\section*{Problem: amide ligands buried in zirconia}

Zirconia is grown at 150~$^\circ$C from $\mathrm{Zr(NMe_2)_4}$ and water, where Me stands for $\mathrm{CH_3}$. A cycle consists of a metal pulse followed by a water pulse. The model counts dimethylamido ligands per unit area of film, under the following rules.

\begin{itemize}
\item In the metal pulse a fraction $b$ of the ligands that survived the previous water pulse is buried. The other old survivors stay exposed. The pulse also adds $n_0$ new ligands per area, all of them exposed.
\item In the water pulse a fraction $f$ of the exposed ligands survives. The fraction $1-f$ leaves as $\mathrm{HNMe_2}$.
\item A buried ligand stays in the film and meets no further water.
\end{itemize}

The quantities $n_0$, $b$ and $f$ are the same in each cycle, with $n_0>0$, $0<b\le 1$ and $0\le f\le 1$.

\begin{enumerate}
\item[(a)] Derive the steady burial per cycle from a balance of the exposed ligands. [6 marks]
\item[(b)] Derive it again from the fate of the ligands added in one cycle. [6 marks]
\item[(c)] State what each route assumes. [4 marks]
\item[(d)] Evaluate the result for a model film. [4 marks]
\end{enumerate}

The result to be established is
\begin{equation}
B=\frac{b f n_0}{1-f(1-b)} .
\label{result}
\end{equation}

\section*{(a) Balance of the exposed ligands}

\textbf{Variables.} Let $s_k$ be the areal density of exposed ligands after the water pulse of cycle $k$, and $e_k$ the density after the metal pulse of the same cycle. Let $B_k$ be the density buried in cycle $k$. The starting surface carries $s_0$ exposed ligands.

\textbf{One cycle.} [2 marks] The metal pulse acts on the $s_{k-1}$ survivors of the previous cycle:
\begin{equation}
B_k=b\,s_{k-1},\qquad e_k=(1-b)s_{k-1}+n_0 .
\label{metal}
\end{equation}
The water pulse acts on old and new exposed ligands together, so $s_k=f e_k$. With the abbreviation $r=f(1-b)$ this becomes
\begin{equation}
s_k=r\,s_{k-1}+f n_0 .
\label{map}
\end{equation}

\textbf{Steady value.} [2 marks] A steady density $s$ reproduces itself, $s=rs+fn_0$. Since $f\le 1$ and $b>0$, we have $0\le r\le 1-b<1$, and division by $1-r$ is allowed:
\begin{equation}
s=\frac{f n_0}{1-r} .
\label{steady}
\end{equation}

\textbf{Approach to it.} [1 mark] Subtracting $s=rs+fn_0$ from Eq.~(\ref{map}) gives $s_k-s=r(s_{k-1}-s)$. Repeated use yields
\begin{equation}
s_k=s+r^k(s_0-s) .
\label{transient}
\end{equation}
Because $0\le r<1$, the second term tends to zero for any finite $s_0$. The steady state is therefore reached in the limit of many cycles, whatever the starting surface.

\textbf{Burial.} [1 mark] From Eqs.~(\ref{metal}) and (\ref{steady}), $B_k$ tends to
\begin{equation}
B=b\,s=\frac{b f n_0}{1-f(1-b)} ,
\end{equation}
which is Eq.~(\ref{result}).

\textbf{Check of the ledger.} In the steady state the density after the metal pulse is $e=s/f=n_0/(1-r)$ for $f>0$; for $f=0$ Eq.~(\ref{metal}) gives $e=n_0$, the same expression. Water removes $(1-f)e$ per cycle. Burial and removal add up to
\begin{equation}
\frac{bf n_0+(1-f)n_0}{1-r}=n_0\,\frac{1-f(1-b)}{1-r}=n_0 ,
\end{equation}
so the outflow equals the supply.

\section*{(b) Fate of the ligands added in one cycle}

\textbf{Burial at a given age.} [2 marks] Take the $n_0$ ligands added in cycle $j$ as one cohort. They first meet the water pulse of cycle $j$, then the metal pulse of cycle $j+1$, and so on. To be buried in cycle $j+a$, with $a=1,2,\ldots$, a ligand must

\begin{itemize}
\item survive $a$ water pulses, which contributes $f^a$;
\item escape burial in $a-1$ metal pulses, which contributes $(1-b)^{a-1}$;
\item be buried in the next metal pulse, which contributes $b$.
\end{itemize}

The fraction of the cohort buried at age $a$ is the product
\begin{equation}
p_a=b f^a(1-b)^{a-1}=bf\,r^{a-1} .
\label{pa}
\end{equation}

\textbf{Sum over ages.} [2 marks] Let $G_K=1+r+\cdots+r^{K-1}$. Multiplication by $1-r$ cancels all inner terms, so $(1-r)G_K=1-r^K$. Hence
\begin{equation}
\sum_{a=1}^{K}p_a=bf\,\frac{1-r^K}{1-r} .
\label{partial}
\end{equation}
For $K\to\infty$ the power $r^K$ vanishes, and the fraction of a cohort that is ever buried is
\begin{equation}
P=\frac{bf}{1-f(1-b)} .
\label{P}
\end{equation}

\textbf{From cohort to cycle.} [2 marks] The ligands buried in cycle $k$ come from different cohorts. The cohort added in cycle $k-a$ supplies $n_0p_a$, for $a=1,\ldots,k-1$. The $s_0$ ligands of the starting surface have by then passed $k-1$ metal pulses and $k-1$ water pulses, and they supply $b\,r^{k-1}s_0$. With Eq.~(\ref{partial}),
\begin{equation}
B_k=n_0 bf\,\frac{1-r^{k-1}}{1-r}+b\,r^{k-1}s_0 .
\label{cohorts}
\end{equation}
For $k\to\infty$ this tends to $n_0P$, which is Eq.~(\ref{result}).

\textbf{Check of the fates.} Removal in the $a$-th water pulse requires survival of $a-1$ earlier water pulses and escape from $a-1$ metal pulses. Its fraction is $(1-f)r^{a-1}$, and the sum over $a$ is $(1-f)/(1-r)$. Added to $P$ this gives $(1-f+bf)/(1-r)=1$. The fraction still exposed without limit is zero.

\textbf{Meaning of the denominator.} A fraction $r^{a-1}$ of a cohort is present at its $a$-th water pulse. The mean number of water pulses that a ligand meets is therefore $\sum_{a\ge1}r^{a-1}=1/(1-r)$. If all survivors were buried at the next metal pulse, the burial would be $fn_0$. Repeated exposure changes this by the factor $b/(1-r)$. Since
\begin{equation}
(1-r)-b=(1-f)(1-b)\ge 0 ,
\end{equation}
the factor is at most one: the repeated chances of removal cannot raise the burial above $fn_0$.

Compared with burial of all survivors at the next metal pulse, $b=1$, a smaller $b$ lowers the fraction $P$ that is ever buried at every $f$ between 0 and 1. The figure shows $P$ from Eq.~(\ref{P}) against $f$, with $b$ held fixed along each curve. The curves meet at $f=0$ and $f=1$, and for the smallest $b$ most of the rise takes place close to $f=1$.

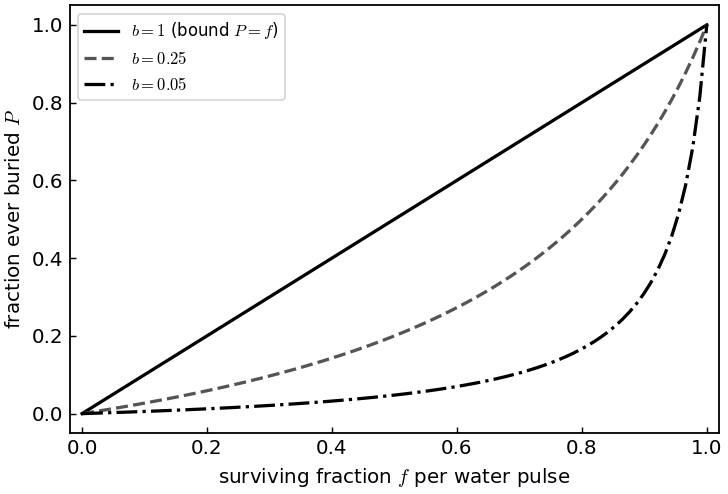

\section*{(c) What each route assumes}

\textbf{Both routes.} [1 mark] The supply $n_0$ is constant. Exposed ligands are lost by burial in a metal pulse or by removal in a water pulse, and by no other path. New ligands are not buried in the pulse that brings them, and buried ligands do not return.

\textbf{Route (a).} [1 mark] The fractions are averages over a pool: $b$ refers to all old survivors together, and $f$ to all exposed ligands together. Ligands of different age may behave differently. The steady algebra requires the pool averages in the steady state. The proof of convergence, Eq.~(\ref{transient}), requires in addition that these averages are equal in all cycles.

\textbf{Route (b).} [1 mark] The same $b$ and $f$ apply to each cohort at each age. This is a statement about ligands of given history, which route (a) does not need. In return, no steady state is presupposed: it follows from the sum over cohorts. If $b$ and $f$ are read as probabilities, $B_k$ is an expected density. Statistical independence of different ligands is not required, because expected values add without it.

\textbf{A case that separates them.} [1 mark] Suppose that a fraction $f$ of a cohort survives its first water pulse and that these survivors resist all later water pulses. Burial still takes the fraction $b$ of old survivors in each metal pulse. Equation~(\ref{pa}) is then replaced by $p_a=fb(1-b)^{a-1}$, whose sum is $f$. The steady burial is $fn_0$.

Route (a) gives the same value once the pool average is used. The steady survivors number $s=fn_0\sum_{a\ge1}(1-b)^{a-1}=fn_0/b$, and the density before water is $e=(1-b)s+n_0$. The pooled surviving fraction is
\begin{equation}
\bar f=\frac{s}{e}=\frac{f}{b+f(1-b)} .
\label{pooled}
\end{equation}
Inserting $\bar f$ for $f$ in Eq.~(\ref{result}) gives
\begin{equation}
\frac{b\bar f n_0}{1-\bar f(1-b)}=\frac{bf n_0}{b+f(1-b)-f(1-b)}=fn_0 .
\end{equation}
An answer that inserts the first-pulse fraction $f$ instead of $\bar f$ confuses the two sets of premises and loses this mark.

\section*{(d) Evaluation for a model film}

\textbf{Inputs.} All parameters here are assumed, so the numbers belong to the model. Each metal pulse adds an assumed $m=2$~nm$^{-2}$ of zirconium atoms, which all remain in the film. Each added atom keeps on average an assumed $q=2$ ligands at the end of the pulse. The supply is
\begin{equation}
n_0=mq=4\ \mathrm{nm^{-2}} .
\end{equation}
The assumed fractions are $b=0.25$ and $f=0.2$, held constant at the growth temperature.

\textbf{Steady burial.} [2 marks] The carry-over factor is $r=f(1-b)=0.150$. Equations~(\ref{steady}) and (\ref{result}) give
\begin{equation}
s=0.941\ \mathrm{nm^{-2}},\qquad
B=0.235\ \mathrm{nm^{-2}}\ \mbox{per cycle}.
\end{equation}
The fraction of added ligands that ends up buried is $P=0.0588$.

\textbf{Composition.} [1 mark] Each intact ligand contains one nitrogen and two carbon atoms. If the buried ligands stay intact, the steady film contains $B/m=0.118$ nitrogen atoms and $2B/m=0.235$ carbon atoms per zirconium atom.

\textbf{Start-up.} [1 mark] On a surface without initial ligands, $s_0=0$, Eq.~(\ref{map}) gives the following sequence.

\begin{center}
\begin{tabular}{cccc}
\hline
Cycle $k$ & $s_k$ (nm$^{-2}$) & $B_k$ (nm$^{-2}$) & $B_k/B$ \\
\hline
1 & 0.8000 & 0 & 0 \\
2 & 0.9200 & 0.2000 & 0.8500 \\
3 & 0.9380 & 0.2300 & 0.9775 \\
4 & 0.9407 & 0.2345 & 0.9966 \\
\hline
\end{tabular}
\end{center}

No ligand is buried in the first cycle, since there are no old survivors. From Eq.~(\ref{cohorts}) with $s_0=0$, the relative shortfall is
\begin{equation}
1-\frac{B_k}{B}=r^{k-1} .
\end{equation}
It falls below 1\% for the first time in cycle $k=4$. From that cycle on, the steady value describes the model burial within this tolerance.